Apparent activation energy of GaAs growth when surface reaction and gas diffusion share control

1. Claim, premises and sign conventions

I consider GaAs grown from trimethylgallium and arsine on a substrate at temperature T, between 450 °C and 600 °C. The gas next to the wafer is modelled as a stagnant film of thickness δ. The trimethylgallium concentration at its outer edge is c, and at the surface it is s. The coordinate z runs from the surface (z = 0) to the outer edge (z = δ). The flux J counts trimethylgallium consumed per area and time, and it is positive towards the surface.

The surface consumes trimethylgallium at the rate J = kₛ s, with

  kₛ = A exp(−E/RT).

The arsine concentration at the surface is held fixed and is absorbed into A. Each consumed molecule leaves one gallium atom in the crystal, and I take the molar volume of the crystal as constant. The growth rate is then J times a constant, so both have the same apparent activation energy, which I define by

  E_app ≡ −R d ln J / d(1/T) = R T² d ln J / dT.

I write h ≡ D/δ for the mass-transfer coefficient of the film, where D is the diffusion coefficient of trimethylgallium in the carrier gas. Both h and kₛ are velocities, and their ratio is the Damköhler number

  Da ≡ kₛ/h = kₛ δ/D.

The claim, for c and h independent of T, is

  J = c/(1/kₛ + δ/D)  and  E_app = E/(1 + Da).

I derive it twice. The first route solves the diffusion problem and differentiates the flux. The second follows single molecules on a random walk and counts how many additional ones react when the surface becomes slightly more reactive.

2. First derivation: diffusion equation and logarithmic derivative

In the steady state, with no reaction inside the film and no net flow normal to the surface, conservation of trimethylgallium gives D d²u/dz² = 0 for the concentration profile u(z). With u(0) = s and u(δ) = c the solution is a straight line,

  u(z) = s + (c − s) z/δ.

Fick's law gives the flux towards the surface:

  J = D du/dz = D (c − s)/δ = h (c − s).

The surface consumes what arrives, so

  h (c − s) = kₛ s,  hence  s = h c/(h + kₛ) = c/(1 + Da).

Inserting s into J = kₛ s gives

  J = kₛ h c/(kₛ + h) = c/(1/kₛ + 1/h) = c/(1/kₛ + δ/D).

The two resistances 1/kₛ and δ/D add, as they do for any two steps in series that carry the same flux.

Next I need the response of J to temperature. I take the logarithm,

  ln J = ln c − ln(1/kₛ + 1/h),

and differentiate with respect to ln kₛ at fixed c and h. Since d(1/kₛ)/d ln kₛ = −1/kₛ,

  ∂ ln J/∂ ln kₛ = (1/kₛ)/(1/kₛ + 1/h) = 1/(1 + kₛ/h) = 1/(1 + Da).

This is the share of the surface step in the total resistance. The Arrhenius law gives d ln kₛ/d(1/T) = −E/R. The chain rule then yields

  E_app = −R · [1/(1 + Da)] · (−E/R) = E/(1 + Da).

That completes the first route. The share 1/(1 + Da) also equals s/c, so the apparent energy is the true one multiplied by the ratio of surface to outer concentration.

3. Second derivation: a random walk with a reactive end

Here I use neither the diffusion equation nor a derivative of the flux formula. I cut the film into layers of spacing a, numbered n = 0 at the surface to n = N at the outer edge, so that δ = N a. A molecule hops to each neighbouring layer at the rate Γ. Its mean square displacement then grows as 2Γa² per unit time, and since one-dimensional diffusion gives 2D per unit time, D = Γa².

Layer 0 has a wall below it. A molecule there hops upwards at the rate Γ or reacts at the rate κ. If layer 0 has concentration s, it holds a s molecules per area and they react at κ a s per area. Equating this to kₛ s gives κ = kₛ/a. Layer N is a reservoir kept at the concentration c. A molecule that returns to it is counted as lost, and one that leaves it is counted as new.

3a. Chance of escape after a hop from the surface

Let qₙ be the probability that a molecule in layer n reaches layer N before layer 0. For 0 < n < N the next hop goes up or down with equal probability, so

  qₙ = (qₙ₋₁ + qₙ₊₁)/2,  q₀ = 0,  q_N = 1.

The solution is qₙ = n/N. A molecule that has just hopped from layer 0 to layer 1 therefore escapes with probability 1/N and comes back with probability 1 − 1/N. For N = 1 the hop itself leads into the reservoir, and the same expression holds.

3b. Chance of reaction for a molecule at the surface

Let P be the probability that a molecule in layer 0 eventually reacts instead of escaping. A visit to layer 0 ends in reaction with probability r = κ/(κ + Γ). Otherwise the molecule hops away, and with probability 1 − 1/N it returns and starts again. Hence

  P = r + (1 − r)(1 − 1/N) P,

which gives

  P = r/[r + (1 − r)/N] = κ/(κ + Γ/N).

The effective escape rate is Γ/N = D/(a²N) = D/(aδ) = h/a. With κ = kₛ/a the layer spacing cancels:

  P = kₛ/(kₛ + h) = Da/(1 + Da),  1 − P = 1/(1 + Da).

This holds for every N ≥ 1, so no continuum limit is needed.

3c. Flux

The reservoir layer holds a c molecules per area, and they hop into the film at the rate Γ. This injects Γ a c molecules per area and time into layer N − 1. From there the probability of reaching layer 0 before going back is 1 − (N − 1)/N = 1/N. The flux of first arrivals at the surface is therefore

  Γ a c/N = D c/(aN) = D c/δ = h c.

A fraction P of these arrivals reacts. In the steady state

  J = h c P = h c kₛ/(kₛ + h),

which is the series formula, now obtained by counting molecules.

3d. The additional reactions when kₛ rises

I need the mean total time τ that a molecule starting in layer 0 spends in that layer before it reacts or escapes. One visit lasts 1/(κ + Γ) on average. The mean number of visits M obeys M = 1 + (1 − r)(1 − 1/N) M, so M = 1/[r + (1 − r)/N] and

  τ = M/(κ + Γ) = 1/(κ + Γ/N),  hence  P = κτ.

Now I raise κ by a small fraction ε. I picture the increase as a second, independent reaction channel in layer 0 with the rate εκ. To first order in ε, the probability that this channel captures the molecule is εκτ = εP.

Not every such capture adds a reaction. At the moment of capture the molecule is in layer 0. Its future does not depend on its past, so without the new channel it would still have reacted later with probability P. The captures that count are those of molecules that would otherwise have escaped, a fraction 1 − P. Therefore

  δP = ε P (1 − P),  or  d ln P/d ln kₛ = 1 − P.

With h and c fixed, J is proportional to P. A change of temperature acts through d ln kₛ = −(E/R) d(1/T), and so

  E_app = E (1 − P) = E/(1 + Da).

The factor that reduces the activation energy is thus a probability: the chance that a trimethylgallium molecule which has reached the surface leaves the film unreacted. If few molecules escape, a faster surface reaction has few left to gain.

4. Consequences for an Arrhenius plot

Let J_max = h c be the flux for kₛ → ∞. Since P = J/J_max, the result can be written without the Damköhler number:

  E_app = E (1 − J/J_max).

At fixed c and h the local apparent energy is a straight line in the flux. Two local slopes E₁ and E₂, taken at different fluxes J₁ and J₂, give the surface activation energy without knowledge of h:

  E = (E₁ J₂ − E₂ J₁)/(J₂ − J₁).

To see this, I insert E₁ = E(1 − J₁/J_max) and E₂ = E(1 − J₂/J_max). The terms in J₁J₂/J_max cancel in the numerator and leave E(J₂ − J₁).

The plot of ln J against 1/T is curved. From dDa/d(1/T) = −(E/R) Da I get

  dE_app/d(1/T) = (E²/R) Da/(1 + Da)².

This is positive for E > 0, so the apparent energy falls as the substrate gets hotter. The factor Da/(1 + Da)² equals 1/(2 + Da + 1/Da). It is largest at Da = 1, where E_app = E/2.

A line drawn through two points of the plot gives an average of the local values. Between T₁ and T₂ > T₁, J = c kₛ/(1 + Da) leads to

  E_chord = R ln(J₂/J₁)/(1/T₁ − 1/T₂)
     = E − R ln[(1 + Da₂)/(1 + Da₁)]/(1/T₁ − 1/T₂).

This is the mean of E_app over the interval in 1/T, because E_app is −R times the local slope.

5. Numbers for a model reactor

I assume E = 80 kJ/mol, A = 2 × 10⁴ m/s, D = 5 cm²/s and δ = 5 mm. The constant A belongs to the lumped rate law, and all four values are parameters of the model. They give h = 10 cm/s. The ratio J/c is the velocity at which the surface, seen through the film, takes up trimethylgallium.

  At 450 °C: Da = 0.333, J/c = 2.50 cm/s, E_app = 60.0 kJ/mol.
  At 525 °C: Da = 1.16, J/c = 5.38 cm/s, E_app = 37.0 kJ/mol.
  At 600 °C: Da = 3.28, J/c = 7.66 cm/s, E_app = 18.7 kJ/mol.

Setting Da = 1 gives the temperature at which both resistances are equal:

  T× = E/[R ln(Aδ/D)] = 788 K, or 515 °C.

It lies inside the chosen range, so the control passes from the surface to the film within it. A line through the two end points has the slope energy E_chord = 39.2 kJ/mol. Read as the activation energy of the surface reaction, this value would be too low by 40.8 kJ/mol in the model.

The local apparent energy falls steadily as the substrate gets hotter, and it agrees with the end-point value E_chord only close to T×, where it is E/2. The curve is E_app = E/(1 + Da) against substrate temperature, with E = 80 kJ/mol, A = 2 × 10⁴ m/s, D = 5 cm²/s and δ = 5 mm held fixed. Over the whole range it stays below the true E, marked by the upper horizontal line.

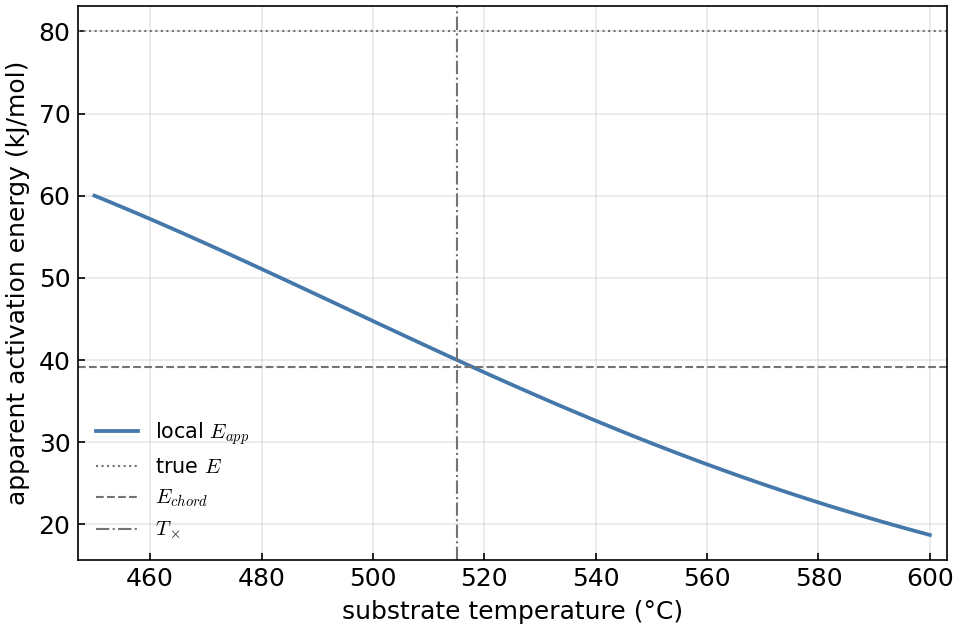

6. What each route assumes

Shared premises. Both routes take a steady state, a film of definite thickness, no reaction of trimethylgallium inside it, and a surface rate proportional to the local concentration. Both hold c, h and the arsine concentration at the surface fixed while T changes, and both take E and A as constants.

The first route. It assumes Fick's law and a continuous concentration profile. A uniform D is not essential. If D depends on z, the constant flux J = D(z) du/dz integrates to c − s = J ∫dz/D(z) over the film. The integral replaces δ/D, and the remaining steps are unchanged if it does not depend on T.

This route also extends to a nonlinear surface law. Take J = kₛ sᵐ with m > 0, where kₛ now has the units that this law requires. The film relation J = h(c − s) gives d ln s = −[J/(h s)] d ln J at fixed c and h. Combined with d ln J = d ln kₛ + m d ln s, this yields

  E_app = E/[1 + m J/(h s)].

For m = 1 the ratio J/(h s) is kₛ/h, and the earlier result returns.

The second route. It assumes molecules that move and react independently, hops between neighbouring layers at constant rates, and a future that depends on the present layer alone. It needs no concentration profile.  For m ≠ 1 the reaction rate per molecule, kₛ sᵐ⁻¹/a, depends on the concentration of the others, and the counting argument of section 3d no longer applies as it stands.

The premise of fixed c and h. I can test what it costs. The first route, with all three quantities allowed to vary, gives

  d ln J = d ln c + [1/(1 + Da)] d ln kₛ + [Da/(1 + Da)] d ln h.

The second route gives the same. P is unchanged when all rates are scaled together, so it depends on kₛ/h alone, and J = h c P leads to d ln J = d ln c + d ln h + (1 − P)(d ln kₛ − d ln h).

Suppose the whole film is at the substrate temperature and h ∝ Tᵇ. At fixed partial pressure p of trimethylgallium the ideal gas law gives c = p/(RT), so d ln c/d ln T = −1. Then

  E_app = E/(1 + Da) + RT [b Da/(1 + Da) − 1].

With an assumed b = 1.75 and the values of Da listed above, the second term is −3.38 kJ/mol at 450 °C and 2.47 kJ/mol at 600 °C. It changes sign inside the range, because transport gains weight as Da rises.

The ratio of the second term to the first is RT [b Da − (1 + Da)]/E. The simple law E/(1 + Da) therefore requires

  RT |b Da − (1 + Da)| ≪ E.

For b ≠ 1 this condition fails at sufficiently large Da, however weak the power law is compared with the Arrhenius factor. In that limit E_app tends to RT(b − 1) instead of zero. With c and h strictly fixed the second term is absent, and E_app = E/(1 + Da) holds for every Da.